# Which phase-space measure does constrained dynamics preserve in Cartesian coordinates?

**Question**

I write Newton's equations in Cartesian coordinates and hold bond lengths fixed with Lagrange multipliers. The multipliers depend on the momenta, so I cannot take Liouville's theorem for granted in $(q,p)$ space. Is the invariant measure just $dq\,dp$ times delta functions of the constraints and their time derivatives, or is there an extra factor? How is it related to the Liouville measure in generalized coordinates? And what bond-angle distribution follows for three equal beads joined by two rigid rods?

**Answer**

There is an extra factor, $\det Z$, where $Z$ is the matrix defined in (1). With it the measure equals the Liouville measure of the generalized coordinates and momenta, and the freely jointed trimer has a bond-angle density proportional to $\sin\theta\,\sqrt{4-\cos^2\theta}$.

## 1. Premises and notation

1. The system is classical, with $n$ Cartesian coordinates $q$, momenta $p$ and a constant diagonal mass matrix $M$ with positive entries. The velocity is $v=M^{-1}p$, and the applied force is $F=-\nabla U$ for a smooth, time-independent potential $U(q)$.
2. There are $K<n$ smooth, time-independent holonomic constraints $\sigma_a(q)=0$. The $K\times n$ matrix $G_{ai}=\partial\sigma_a/\partial q_i$ has rank $K$ on the constraint surface, and hence near it.
3. The constraint forces do no virtual work. They are therefore combinations of the gradients of the $\sigma_a$, written $-G^{\mathsf T}\lambda$ with multipliers $\lambda_a$.
4. The trajectories exist over the times considered.

Define the constraint velocities $s$ and the $K\times K$ matrix $Z$ by

$$s=\dot\sigma=GM^{-1}p,\qquad Z=GM^{-1}G^{\mathsf T}. \tag{1}$$

The matrix $Z$ is symmetric. It is positive definite, because $w^{\mathsf T}Zw=|M^{-1/2}G^{\mathsf T}w|^2$, and by premise 2 this is positive for every nonzero vector $w$. So $Z^{-1}$ exists and $\det Z>0$.

The physical states form the set $\Gamma$ on which $\sigma=0$ and $s=0$. Its dimension is $2f$, with $f=n-K$. The symbols $\delta(\sigma)$ and $\delta(s)$ stand for products of $K$ one-dimensional delta functions.

## 2. The equations of motion as a flow in $(q,p)$

By premises 1 and 3,

$$\dot q=M^{-1}p,\qquad \dot p=F-G^{\mathsf T}\lambda. \tag{2}$$

Let $Q_a$ be the symmetric matrix of second derivatives of $\sigma_a$. Along the motion $\dot G_{ai}=(Q_av)_i$, so differentiating $s=Gv$ gives

$$\dot s=GM^{-1}F-Z\lambda+h,\qquad h_a=v^{\mathsf T}Q_av .$$

To stay on $\Gamma$ the motion must have $\dot s=0$, which fixes the multipliers:

$$\lambda(q,p)=Z^{-1}\left(GM^{-1}F+h\right). \tag{3}$$

A divergence in $2n$ dimensions requires the vector field in a neighbourhood of $\Gamma$. As a convention, I take (3) to define $\lambda$ throughout that neighbourhood. Then $\dot s=0$ holds off $\Gamma$ as well, and the constraint functions evolve as

$$\sigma_t=\sigma_0+t\,s_0,\qquad s_t=s_0, \tag{4}$$

where the subscript denotes the time. A trajectory that starts on $\Gamma$ therefore stays there.

The energy $H=\tfrac12p^{\mathsf T}M^{-1}p+U$ changes at the rate

$$\dot H=v^{\mathsf T}(F-G^{\mathsf T}\lambda)-v^{\mathsf T}F=-\lambda^{\mathsf T}s,$$

so it is conserved on $\Gamma$.

## 3. The compressibility

The phase-space compressibility is the divergence of the flow,

$$\kappa=\sum_i\left(\frac{\partial\dot q_i}{\partial q_i}+\frac{\partial\dot p_i}{\partial p_i}\right).$$

The first term vanishes because $\dot q$ does not depend on $q$. In the second, $F$, $G$ and $Z$ are independent of $p$, so the momenta enter through $h$. Since $h_b$ is a quadratic form in $v=M^{-1}p$,

$$\frac{\partial h_b}{\partial p_i}=2\,(M^{-1}Q_bv)_i=2\,(\dot GM^{-1})_{bi}.$$

Inserting this into (2) and (3) gives

$$\kappa=-\sum_{i,a,b}G_{ai}\,(Z^{-1})_{ab}\,\frac{\partial h_b}{\partial p_i}=-2\operatorname{tr}\left(Z^{-1}\dot GM^{-1}G^{\mathsf T}\right). \tag{5}$$

Now compare this with the rate of change of $\det Z$. Jacobi's formula for the derivative of a determinant reads $d\ln\det Z/dt=\operatorname{tr}(Z^{-1}\dot Z)$, and here

$$\dot Z=\dot GM^{-1}G^{\mathsf T}+GM^{-1}\dot G^{\mathsf T}.$$

The two terms are transposes of each other and $Z^{-1}$ is symmetric, so they contribute equally to the trace. Their sum is the right side of (5) with the opposite sign:

$$\boxed{\;\kappa=-\frac{d}{dt}\ln\det Z\;} \tag{6}$$

The potential $U$ does not appear. The flow changes Cartesian phase volume wherever $\det Z$ changes along the trajectory.

## 4. The invariant measure

Write $x=(q,p)$, and let $x_t$ be the point reached from $x_0$ after time $t$. The matrix $\Phi=\partial x_t/\partial x_0$ obeys $\dot\Phi=(\partial\dot x/\partial x)\,\Phi$, by the chain rule. Jacobi's formula then shows that its determinant $D_t$ satisfies $d\ln D_t/dt=\kappa(x_t)$, with $D_0=1$. Because (6) is a total time derivative, this integrates at once:

$$D_t=\frac{\det Z(q_0)}{\det Z(q_t)}. \tag{7}$$

Since $dx_t=D_t\,dx_0$, equation (7) says that

$$\det Z(q_t)\,dx_t=\det Z(q_0)\,dx_0 .$$

The delta functions need their own argument, because $\sigma$ is not conserved off $\Gamma$. By (4),

$$\delta(\sigma_t)\,\delta(s_t)=\delta(\sigma_0+t\,s_0)\,\delta(s_0)=\delta(\sigma_0)\,\delta(s_0),$$

where the last step uses the fact that $\delta(s_0)$ sets $s_0=0$ in the first factor. Multiplying the last two equations shows that the measure

$$\boxed{\;d\mu=\det Z(q)\;\delta(\sigma)\,\delta(\dot\sigma)\;dq\,dp\;} \tag{8}$$

is invariant: $\int\phi(x_t)\,d\mu(x_0)=\int\phi(x)\,d\mu(x)$ for every smooth function $\phi$ of compact support. As $H$ is conserved on $\Gamma$, the measure $\rho(H)\,d\mu$ is invariant too, for any function $\rho$. Without the factor $\det Z$, the measure of a transported element would be multiplied by $D_t$.

Two choices were made on the way, and (8) survives a change of either.

**The continuation off $\Gamma$.** Add $\gamma Z^{-1}s$ to (3), with a constant $\gamma$. The motion on $\Gamma$ is unchanged, but off it $\dot s=-\gamma s$. The compressibility gains the term

$$-\gamma\operatorname{tr}\left(G^{\mathsf T}Z^{-1}GM^{-1}\right)=-K\gamma ,$$

so (6) is tied to the convention of section 2. The volume factor $D_t$ now has an extra $e^{-K\gamma t}$, while $\delta(s_t)=\delta(e^{-\gamma t}s_0)=e^{K\gamma t}\delta(s_0)$. The two factors cancel, and (8) is again invariant.

**The form of the constraints.** Replace $\sigma$ by $\Lambda(q)\,\sigma$, with a smooth invertible matrix $\Lambda$. On the constraint surface $G$ becomes $\Lambda G$ and $s$ becomes $\Lambda s$, so $\det Z$ is multiplied by $(\det\Lambda)^2$. Each of the two delta functions is divided by $|\det\Lambda|$, and $d\mu$ is unchanged.

## 5. Equality with the reduced Liouville measure

By premise 2 and the inverse function theorem, one can locally choose $f$ functions $u(q)$ such that $(u,\sigma)$ are coordinates near the constraint surface. Write the Jacobian matrix and its inverse in blocks,

$$J=\frac{\partial q}{\partial(u,\sigma)}=\begin{pmatrix}B&C\end{pmatrix},\qquad J^{-1}=\begin{pmatrix}Y\\ G\end{pmatrix},$$

with $B=\partial q/\partial u$, $C=\partial q/\partial\sigma$ and $Y=\partial u/\partial q$. The identity $J^{-1}J=1$ contains the relation $GB=0$. Define new momenta by

$$p_u=B^{\mathsf T}p,\qquad p_\sigma=C^{\mathsf T}p,\qquad\text{so that}\qquad p=Y^{\mathsf T}p_u+G^{\mathsf T}p_\sigma .$$

The Jacobian matrix of the map from $(q,p)$ to $(u,\sigma,p_u,p_\sigma)$ is block triangular, with diagonal blocks $J^{-1}$ and $J^{\mathsf T}$. Its determinant is 1, and so

$$dq\,dp=du\,d\sigma\,dp_u\,dp_\sigma .$$

In the new variables the constraint velocity (1) is

$$s=GM^{-1}Y^{\mathsf T}p_u+Z\,p_\sigma .$$

At fixed $u$, $\sigma$ and $p_u$ this is a linear change of variables from $p_\sigma$ to $s$, with $ds=\det Z\,dp_\sigma$. The factor $\det Z$ in (8) is thus the Jacobian that turns $dp_\sigma$ into $ds$:

$$d\mu=du\,dp_u\;\delta(\sigma)\,d\sigma\;\delta(s)\,ds .$$

Integrating over $\sigma$ and $s$ leaves, on $\Gamma$,

$$\boxed{\;d\mu=du\,dp_u\;} \tag{9}$$

It remains to show that $u$ and $p_u$ are the canonical variables of the reduced system. On $\Gamma$ the velocity is $v=B\dot u$, so the reduced Lagrangian is

$$L=\tfrac12\dot u^{\mathsf T}A\,\dot u-U,\qquad A=B^{\mathsf T}MB .$$

First, $p_u=B^{\mathsf T}Mv=A\dot u=\partial L/\partial\dot u$, so $p_u$ is the momentum conjugate to $u$. Second, $GB=0$ removes the constraint force from $B^{\mathsf T}\dot p$, which leaves

$$\dot p_u=\dot B^{\mathsf T}p+B^{\mathsf T}F=\frac{\partial L}{\partial u}.$$

The last equality holds because $\partial v/\partial u_j$ at fixed $\dot u$ is the $j$th column of $\dot B$, by the symmetry of second derivatives. These are Lagrange's equations. Hence $(u,p_u)$ obey Hamilton's equations with $H=\tfrac12p_u^{\mathsf T}A^{-1}p_u+U$, and (9) is their Liouville measure. The argument holds in every coordinate patch, and (8) makes no reference to a patch, so the equality holds on all of $\Gamma$.

## 6. The configurational weight

Define the canonical ensemble as $e^{-\beta H}du\,dp_u$, with $\beta=1/k_BT$, and assume that it can be normalized. By (9) it equals $e^{-\beta H}d\mu$, which is stationary by section 4. All averages below are averages over this ensemble, so ergodicity is not among the premises.

To integrate over the momenta at fixed $q$, put $p=M^{1/2}y$. Then $dp=\sqrt{\det M}\,dy$, the kinetic energy is $|y|^2/2$, and $s=Wy$ with $W=GM^{-1/2}$ and $WW^{\mathsf T}=Z$.

Choose orthonormal axes such that $f$ components $y_\parallel$ lie in the null space of $W$ and $K$ components $y_\perp$ are orthogonal to it. Then $s=W_\perp y_\perp$, where the square matrix $W_\perp$ satisfies $W_\perp W_\perp^{\mathsf T}=Z$. It follows that $\delta(s)=\delta(y_\perp)/\sqrt{\det Z}$. The remaining $f$ integrals are Gaussian:

$$\int dp\;\delta(s)\,e^{-\beta p^{\mathsf T}M^{-1}p/2}=\left(\frac{2\pi}{\beta}\right)^{f/2}\sqrt{\frac{\det M}{\det Z}}\,. \tag{10}$$

Multiplying by the factor $\det Z$ of (8) and by $e^{-\beta U}$, and dropping constants, gives

$$\boxed{\;P(q)\,dq\;\propto\;\sqrt{\det Z(q)}\;\delta(\sigma)\,e^{-U/k_BT}\,dq\;} \tag{11}$$

In the reduced variables, the Gaussian integral over $p_u$ gives instead $(2\pi/\beta)^{f/2}\sqrt{\det A}\;e^{-\beta U}du$. Since $\delta(\sigma)\,dq$ reduces to $|\det J|\,du$, the two routes agree if

$$\det A=\det M\,(\det J)^2\,\det Z. \tag{12}$$

This identity has an independent proof. The matrix $g=J^{\mathsf T}MJ$ has $A$ as its upper left block, and $g^{-1}=J^{-1}M^{-1}(J^{-1})^{\mathsf T}$ has $Z$ as its lower right block. Jacobi's theorem on complementary minors gives $\det A=\det g\,\det Z$, which is (12).

**Comparison with stiff springs.** Remove the constraints and add the potential $\tfrac12k\sum_a\sigma_a^2$. The momentum integral is now independent of $q$, and

$$\left(\frac{\beta k}{2\pi}\right)^{K/2}e^{-\beta k\sum_a\sigma_a^2/2}\;\longrightarrow\;\delta(\sigma)\qquad(k\to\infty).$$

Provided the limit can be taken under the configurational integral, the classical stiff-spring weight is $\delta(\sigma)\,e^{-\beta U}$, without the factor $\sqrt{\det Z}$. The constrained system acquires this same weight if $U$ is supplemented by the Fixman potential

$$U_F=\tfrac12k_BT\,\ln\det Z+\text{const}, \tag{13}$$

because $e^{-\beta U_F}$ cancels the square root in (11).

## 7. The equal-mass trimer

Take three beads of mass $m$ at positions $\mathbf r_1,\mathbf r_2,\mathbf r_3$ in three dimensions, with bead 2 in the middle. The model has $U=0$, and its centre of mass $\mathbf R$ moves in a periodic box, so that the ensemble can be normalized. The bond vectors and constraints are

$$\mathbf b_1=\mathbf r_1-\mathbf r_2,\qquad \mathbf b_2=\mathbf r_3-\mathbf r_2,\qquad \sigma_a=|\mathbf b_a|-\ell ,$$

so $n=9$, $K=2$ and $f=7$. Let $\mathbf e_a$ be the unit vector along $\mathbf b_a$, and let $c=\cos\theta=\mathbf e_1\cdot\mathbf e_2$. The straight chain has $\theta=\pi$.

The two rows of $G$ are $(\mathbf e_1,-\mathbf e_1,0)$ and $(0,-\mathbf e_2,\mathbf e_2)$. Therefore

$$Z=\frac1m\begin{pmatrix}2&c\\ c&2\end{pmatrix},\qquad \det Z=\frac{4-c^2}{m^2}. \tag{14}$$

The determinant is at least $3/m^2$, so premise 2 holds at every angle.

**Compressibility.** Since $\mathbf e_a\cdot\dot{\mathbf e}_a=0$, the matrices in (5) are

$$\dot GM^{-1}G^{\mathsf T}=\frac1m\begin{pmatrix}0&\dot{\mathbf e}_1\cdot\mathbf e_2\\ \dot{\mathbf e}_2\cdot\mathbf e_1&0\end{pmatrix},\qquad Z^{-1}=\frac{m}{4-c^2}\begin{pmatrix}2&-c\\ -c&2\end{pmatrix}.$$

With $\dot c=\dot{\mathbf e}_1\cdot\mathbf e_2+\dot{\mathbf e}_2\cdot\mathbf e_1$, the trace gives

$$\kappa=\frac{2c\,\dot c}{4-c^2}=-\frac{2\sin\theta\cos\theta}{4-\cos^2\theta}\,\dot\theta . \tag{15}$$

This equals $-d\ln(4-c^2)/dt$, as (6) requires.

**Angle distribution.** The change from bead positions to $(\mathbf R,\mathbf b_1,\mathbf b_2)$ has a Jacobian of modulus 1. The delta functions then reduce $d^3b_1\,d^3b_2$ to $\ell^4\,d\Omega_1\,d\Omega_2$, where $d\Omega_a$ is the solid-angle element of $\mathbf e_a$. With $\mathbf e_1$ as the polar axis for $\mathbf e_2$, this measure is uniform in $c$ on $[-1,1]$. By (11) and (14), the density of $c$ is proportional to $\sqrt{4-c^2}$.

The substitution $c=2\sin\varphi$, with $|\varphi|\le\pi/6$, gives

$$\int_{-1}^{1}\sqrt{4-c^2}\,dc=\frac{2\pi}{3}+\sqrt3,\qquad \int_{-1}^{1}c^2\sqrt{4-c^2}\,dc=\frac{2\pi}{3}-\frac{\sqrt3}{2}.$$

Using $|dc|=\sin\theta\,d\theta$, we obtain

$$P(\theta)=\frac{\sin\theta\,\sqrt{4-\cos^2\theta}}{2\pi/3+\sqrt3},\qquad \langle\cos^2\theta\rangle=\frac{4\pi-3\sqrt3}{4\pi+6\sqrt3}. \tag{16}$$

Stiff springs give a uniform density of $c$, and hence $\langle\cos^2\theta\rangle=1/3$. If $\det Z$ were left out of (8), equation (10) would give a density proportional to $(4-c^2)^{-1/2}$. The same substitution then yields the norm $\pi/3$ and $\langle\cos^2\theta\rangle=2-3\sqrt3/\pi$.

Rigid rods, stiff springs and rods with $\det Z$ omitted are compared in the figure through their normalized densities of $c$, none of which depends on $m$, $\ell$ or $T$. The spring density is flat at $1/2$, whereas the rod density peaks at the right angle, $c=0$, where it is 1.155 times its value in the collinear configurations $c=\pm1$. Omitting $\det Z$ turns this maximum into a minimum.

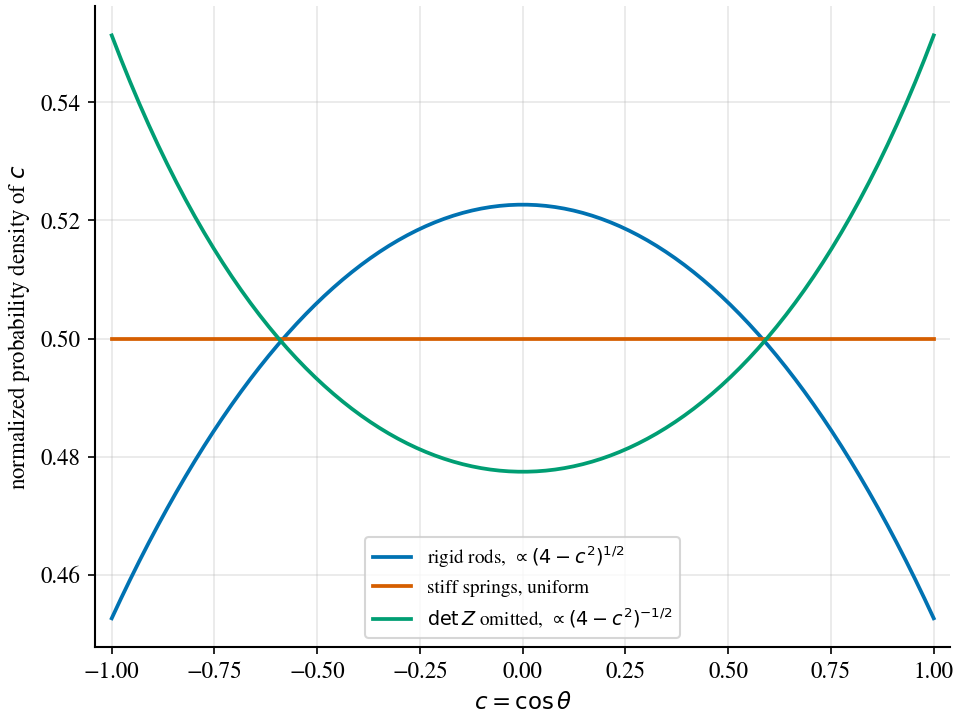

**Check in reduced variables.** The kinetic energy is

$$\tfrac32m\,|\dot{\mathbf R}|^2+\tfrac13m\left(|\dot{\mathbf b}_1|^2+|\dot{\mathbf b}_2|^2-\dot{\mathbf b}_1\cdot\dot{\mathbf b}_2\right).$$

At a bent configuration, describe each rod by one angular displacement in the plane of the trimer and one out of it. The two in-plane unit tangents, taken in the same sense of rotation, have scalar product $c$. The two out-of-plane tangents coincide. The matrix $A$ therefore consists of $3m$ times the $3\times3$ unit matrix and the two blocks

$$\frac{m\ell^2}{3}\begin{pmatrix}2&-c\\ -c&2\end{pmatrix},\qquad \frac{m\ell^2}{3}\begin{pmatrix}2&-1\\ -1&2\end{pmatrix}.$$

Their determinants multiply to $\det A=m^7\ell^8(4-c^2)$. This agrees with (12), where $\det M=m^9$ and $|\det J|=\ell^4$.

## 8. Numerical illustration

Neither $m$ nor $\ell$ appears in (15) or (16), so they need no values. Consider the model trimer at $T$ = 300 K, and pick a state in which the bond angle is 60° and is opening at 2 rad/ps.

By (15), the compressibility in this state is −0.462 ps⁻¹, so the Cartesian phase volume is shrinking. If the trajectory goes on to reach a right angle, (7) shows that the volume element has by then been multiplied by $(4-\cos^2\theta_0)/4$ = 0.9375, where $\theta_0$ is the starting angle. Over the same interval $\det Z$ has been multiplied by 1.067, and their product, which governs $d\mu$, is 1.

The three weights of section 7 give the following ensemble results.

| Ensemble | Density of $c$, up to a constant | Density at $c=0$ over density at $c=\pm1$ | $\langle\cos^2\theta\rangle$ |
|---|---|---|---|
| Rigid rods, measure (8) | $(4-c^2)^{1/2}$ | 1.155 | 0.3210 |
| Stiff springs | $1$ | 1 | 0.3333 |
| Rods with $\det Z$ omitted (not invariant) | $(4-c^2)^{-1/2}$ | 0.866 | 0.3460 |

Relative to springs, rods favour the right angle and lower $\langle\cos^2\theta\rangle$ by 3.7 %. Omitting $\det Z$ shifts this average in the opposite direction. The Fixman potential (13), which converts the rod distribution into the spring distribution, is higher at the right angle than in the collinear configurations by $\tfrac12k_BT\ln(4/3)$, which at 300 K is 3.72 meV.